\textbf{Question.} My model of a Nd:glass femtosecond oscillator has a saturable absorber that recovers with a time constant $\tau_A$ much longer than the pulse. Behind the pulse the absorber therefore stays open, and background light there escapes the loss $q_0$ of the unsaturated absorber. I would expect this background to grow and destroy the pulse. For soliton mode locking I have been given the bound
\begin{equation}
\tau_{\min}\simeq\left(\frac{1}{\sqrt6\,\Omega_g}\right)^{3/4}\phi_0^{-1/8}\left(\frac{\tau_A\,g^{3/2}}{q_0}\right)^{1/4},
\label{target}
\end{equation}
which allows $\tau\ll\tau_A$. How does it follow, and where does the $\sqrt6$ come from?

\bigskip
\textbf{Answer.} The soliton loses energy to the gain filter because its spectrum is broad. The background has a narrow spectrum, but dispersion spreads it in time into the region where the absorber has begun to recover. The bound is the duration at which the two losses are equal.

\section*{1. Premises and conventions}

Let $t$ be the time within one round trip, $T$ the slow time that counts round trips, and $T_R$ the round-trip time. The envelope $A(T,t)$ is normalised so that $|A|^2$ is power. Changes per round trip are taken as small, so that $A$ obeys the master equation
\begin{equation}
T_R\,\partial_T A=iD\,\partial_t^2A+i\delta|A|^2A+\left[g-l+D_g\,\partial_t^2-q(t)\right]A .
\label{master}
\end{equation}
Here $g$, $l$ and $q$ are the gain, the linear loss and the absorber loss of the \emph{amplitude} per round trip. The carrier is written $e^{-i\omega_0t}$. The dispersion is anomalous, with $D>0$ equal to half the magnitude of the round-trip group-delay dispersion, and $\delta>0$ is the Kerr coefficient.

For a Lorentzian gain line of angular half width at half maximum $\Omega_g$, the gain at a small offset $\omega$ from line centre is
\begin{equation}
\frac{g}{1+\omega^2/\Omega_g^2}\simeq g-\frac{g}{\Omega_g^2}\,\omega^2 .
\end{equation}
Since $-\omega^2$ corresponds to $\partial_t^2$, this gives $D_g=g/\Omega_g^2$.

The absorber has saturation energy $E_A$ and obeys
\begin{equation}
\frac{dq}{dt}=-\frac{q-q_0}{\tau_A}-\frac{q\,|A|^2}{E_A},\qquad \tau\ll\tau_A\ll T_R .
\label{absorber}
\end{equation}

The derivation uses these further premises.
\begin{itemize}
\item Dispersion and Kerr effect shape the pulse. Gain, loss and filter are perturbations, so $D_g\ll D$.
\item The pulse energy $W$ is far above $E_A$.
\item The background is weak and obeys the linear part of \eqref{master}. The terms by which the soliton acts on it through the Kerr effect are dropped.
\item The pulse, including the opening of the absorber, is short compared with the duration of the background. That duration is in turn short compared with $\tau_A$.
\end{itemize}

\section*{2. The soliton and its filter loss}

Without the square bracket, insert $A=A_0\,\mathrm{sech}(t/\tau)\,e^{i\phi_0T/T_R}$ into \eqref{master}. The second derivative is
\begin{equation}
\partial_t^2\,\mathrm{sech}(t/\tau)=\frac{1}{\tau^2}\left[\mathrm{sech}(t/\tau)-2\,\mathrm{sech}^3(t/\tau)\right].
\end{equation}
Matching the terms in $\mathrm{sech}$ and in $\mathrm{sech}^3$ separately gives
\begin{equation}
\phi_0=\frac{D}{\tau^2},\qquad \delta A_0^2=\frac{2D}{\tau^2}=2\phi_0 .
\label{soliton}
\end{equation}
Thus $\phi_0$ is the soliton's phase shift per round trip.

Now restore the bracket. Multiply \eqref{master} by $A^*$, add the complex conjugate and integrate over $t$. The dispersive and Kerr terms cancel, and one integration by parts leaves
\begin{equation}
T_R\frac{dW}{dT}=2(g-l)W-2D_g\int|\partial_tA|^2dt-2\int q\,|A|^2dt .
\label{energy}
\end{equation}
For the sech pulse, with $x=t/\tau$,
\begin{equation}
\frac{\int|\partial_tA|^2dt}{\int|A|^2dt}=\frac{1}{\tau^2}\,\frac{\int\mathrm{sech}^2x\,\tanh^2x\,dx}{\int\mathrm{sech}^2x\,dx}=\frac{1}{\tau^2}\,\frac{2/3}{2}=\frac{1}{3\tau^2}.
\end{equation}
In the steady state $dW/dT=0$, hence
\begin{equation}
g-l=\frac{D_g}{3\tau^2}+q_p,\qquad q_p=\frac1W\int q\,|A|^2dt .
\label{balance}
\end{equation}

\section*{3. What the absorber costs the pulse}

During the pulse the recovery term in \eqref{absorber} is dropped, because $\tau\ll\tau_A$. Then $q|A|^2=-E_A\,dq/dt$, and $q$ falls from $q_0$ to $q_0e^{-S}$ with $S=W/E_A$. Therefore
\begin{equation}
q_p=q_0\,\frac{1-e^{-S}}{S}.
\label{qp}
\end{equation}
This vanishes for $S\to\infty$. It can be left out of \eqref{balance} when $q_0/S\ll D_g/(3\tau^2)$, that is, when
\begin{equation}
S\gg\frac{3q_0\tau^2}{D_g}.
\label{deep}
\end{equation}

The absorber also removes more of the leading edge than of the trailing edge, which could make the pulse drift relative to the background. Let $x$ be the fraction of the pulse energy that has already passed, so that $t=(\tau/2)\ln[x/(1-x)]$ and $q=q_0e^{-Sx}$. For a pulse centred at $\bar t=0$, the other terms of \eqref{master} give no shift by symmetry, and
\begin{equation}
T_R\frac{d\bar t}{dT}=-\frac2W\int t\,q\,|A|^2dt=-q_0\tau\int_0^1\ln\frac{x}{1-x}\;e^{-Sx}\,dx .
\end{equation}
The logarithm is integrable, so this drift too vanishes for $S\to\infty$. In that limit the background sees a time window that stays in place from one round trip to the next.

\section*{4. The background in the recovering absorber}

Place the opening of the absorber at $t=0$. Before it the loss is $q_0$. After it, \eqref{absorber} without light gives
\begin{equation}
q(t)=q_0\left(1-e^{-t/\tau_A}\right)\simeq\frac{q_0\,t}{\tau_A}\qquad(0<t\ll\tau_A).
\label{ramp}
\end{equation}
For a background mode write $u(T,t)=\psi(t)\,e^{(g-l-\lambda)T/T_R}$. The linear part of \eqref{master} becomes
\begin{equation}
D_c\,\psi''=\left[q(t)-\lambda\right]\psi,\qquad D_c=D_g+iD .
\label{eigen}
\end{equation}
The real part of $\lambda$ is the loss that this mode suffers from absorber and filter together.

\textbf{Solution behind the pulse.} Define a complex length in time $L$ and a number $a$ by
\begin{equation}
L=\left(\frac{D_c\tau_A}{q_0}\right)^{1/3},\qquad \lambda=a\,\frac{q_0L}{\tau_A},
\label{scale}
\end{equation}
using the principal cube root. With $z=t/L-a$, the ramp \eqref{ramp} turns \eqref{eigen} into
\begin{equation}
\frac{d^2\psi}{dz^2}=\frac{q_0L^3}{D_c\tau_A}\,z\,\psi=z\,\psi ,
\end{equation}
which is Airy's equation. Since $0<\arg D_c<\pi/2$, the argument of $L$ lies between $0$ and $\pi/6$. For large $t$, $z$ therefore runs to infinity at an angle between $-\pi/6$ and $0$. There $\mathrm{Ai}(z)$ decays and $\mathrm{Bi}(z)$ grows, so $\psi=\mathrm{Ai}(t/L-a)$.

\textbf{Condition at the opening.} For $t<0$ the decaying solution is $e^{\kappa t}$ with $\kappa^2=(q_0-\lambda)/D_c$ and $\mathrm{Re}\,\kappa>0$. Continuity of $\psi'/\psi$ at $t=0$ requires
\begin{equation}
\frac{\mathrm{Ai}'(-a)}{\mathrm{Ai}(-a)}=\kappa L .
\label{match}
\end{equation}
From \eqref{scale}, $|\lambda|/q_0=|a||L|/\tau_A$, which is small for $|L|\ll\tau_A$. Then
\begin{equation}
|\kappa L|\simeq\left|\frac{q_0}{D_c}\right|^{1/2}|L|=\left(\frac{\tau_A}{|L|}\right)^{1/2}\gg1 ,
\end{equation}
and \eqref{match} reduces to $\mathrm{Ai}(-a)=0$. To leading order the unsaturated absorber acts as a hard wall. All zeros of $\mathrm{Ai}$ lie on the negative real axis, so $a$ is real and positive. The mode with the least loss belongs to the first zero, $a_1=$ 2.3381.

\textbf{Loss of this mode.} Equations \eqref{scale} give
\begin{equation}
\lambda_1=a_1\,D_c^{1/3}\left(\frac{q_0}{\tau_A}\right)^{2/3}.
\label{lambda}
\end{equation}
For $D_g\ll D$ set $D_c\simeq iD$, whose cube root is $D^{1/3}e^{i\pi/6}$. Hence
\begin{equation}
\mathrm{Re}\,\lambda_1=K\,D^{1/3}\left(\frac{q_0}{\tau_A}\right)^{2/3},\qquad K=a_1\cos\frac{\pi}{6},
\label{closs}
\end{equation}
with $K=$ 2.025. Dropping $D_g$ errs on the safe side. Restoring it increases $|D_c|$ and reduces $\arg D_c$, and both changes increase $\mathrm{Re}\,D_c^{1/3}$.

Equation \eqref{closs} shows how dispersion stabilises the pulse. A larger $D$ stretches the mode, since $|L|\propto D^{1/3}$, and moves it up the ramp to higher loss.

\section*{5. The shortest stable pulse}

The background amplitude changes by the net gain $g-l-\mathrm{Re}\,\lambda_1$ per round trip. With \eqref{balance} and $q_p\to0$, it decays if
\begin{equation}
\mathrm{Re}\,\lambda_1>\frac{D_g}{3\tau^2}.
\label{criterion}
\end{equation}
Hold $\phi_0$ fixed and use $D=\phi_0\tau^2$ from \eqref{soliton}:
\begin{equation}
K\,\phi_0^{1/3}\,\tau^{2/3}\left(\frac{q_0}{\tau_A}\right)^{2/3}>\frac{D_g}{3\tau^2}.
\label{inserted}
\end{equation}
The left side rises with $\tau$ and the right side falls, so the condition is a lower bound on $\tau$. Multiplying by $\tau^2$ and isolating the duration gives
\begin{equation}
\tau^{8/3}>\frac{D_g}{3K}\,\phi_0^{-1/3}\left(\frac{\tau_A}{q_0}\right)^{2/3}.
\end{equation}
Raise this to the power $3/8$ and insert $D_g=g/\Omega_g^2$:
\begin{equation}
\tau>\left(\frac{1}{\sqrt{3K}\,\Omega_g}\right)^{3/4}\phi_0^{-1/8}\left(\frac{\tau_A\,g^{3/2}}{q_0}\right)^{1/4}.
\label{full}
\end{equation}
Rounding $K$ to 2 turns $\sqrt{3K}$ into $\sqrt6$ and gives \eqref{target}. The rounding raises the bound by 0.46\,\%. So the 6 is the 3 of the sech filter loss times $a_1\cos(\pi/6)\simeq2$.

Dividing \eqref{target} by $\tau_A$ gives
\begin{equation}
\frac{\tau_{\min}}{\tau_A}\simeq\left(\sqrt6\,\Omega_g\tau_A\right)^{-3/4}\phi_0^{-1/8}\left(\frac{g^{3/2}}{q_0}\right)^{1/4}.
\label{ratio}
\end{equation}
A slower absorber raises $\tau_{\min}$ as $\tau_A^{1/4}$, while the ratio to the recovery time falls as $\tau_A^{-3/4}$.

\section*{6. Numbers for a model Nd:glass oscillator}

All of the following parameters are assumed: gain half width $\Omega_g=$ 22 ps$^{-1}$ (angular), saturated amplitude gain $g=$ 0.1, absorber loss $q_0=$ 0.02, recovery time $\tau_A=$ 20 ps and soliton phase $\phi_0=$ 0.1 per round trip. Equation \eqref{target} then gives
\[
\tau_{\min}\simeq\text{159 fs}.
\]
The intensity $\mathrm{sech}^2(t/\tau)$ has a full width at half maximum of $2\,\mathrm{arcosh}(\sqrt2)\,\tau$, here 280 fs. The duration $\tau_{\min}$ is less than a hundredth of the recovery time. By \eqref{soliton} this pulse needs $D=$ 2530 fs$^2$, which is a group-delay dispersion of magnitude 5060 fs$^2$ per round trip.

Two trial durations on either side of the bound, at the same $\phi_0$, show the competition in \eqref{inserted}:

\begin{center}
\begin{tabular}{lll}
$\tau$ (fs) & soliton filter loss (\%) & background loss (\%)\\
\hline
100 & 0.689 & 0.202\\
250 & 0.110 & 0.373
\end{tabular}
\end{center}

In the first row the background loses less than the soliton and grows. In the second it loses more and decays.

The soliton's filter loss exceeds the background loss for short pulses and falls below it for long ones; the figure shows both against $\tau$, with the two curves crossing close to the marked $\tau_{\min}$ of \eqref{target}. Held fixed are $\phi_0=$ 0.1, $g=$ 0.1, $\Omega_g=$ 22 ps$^{-1}$, $q_0=$ 0.02 and $\tau_A=$ 20 ps, so that $D=\phi_0\tau^2$ varies along the axis.

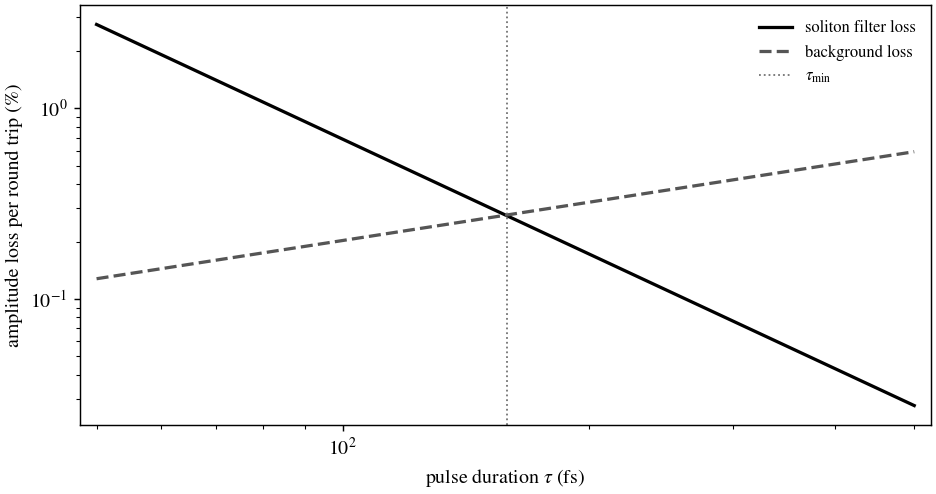

The premises treat several ratios as small. At $\tau_{\min}$ they are $|L|/\tau_A=$ 0.068, its square root 0.26 (which is $1/|\kappa L|$), $\tau/|L|=$ 0.12 and $D_g/D=$ 0.082. Condition \eqref{deep} asks for a pulse energy large compared with 7.3 times $E_A$. The computed duration is thus the leading-order value for this model, obtained by treating these ratios as small and the absorber as fully bleached.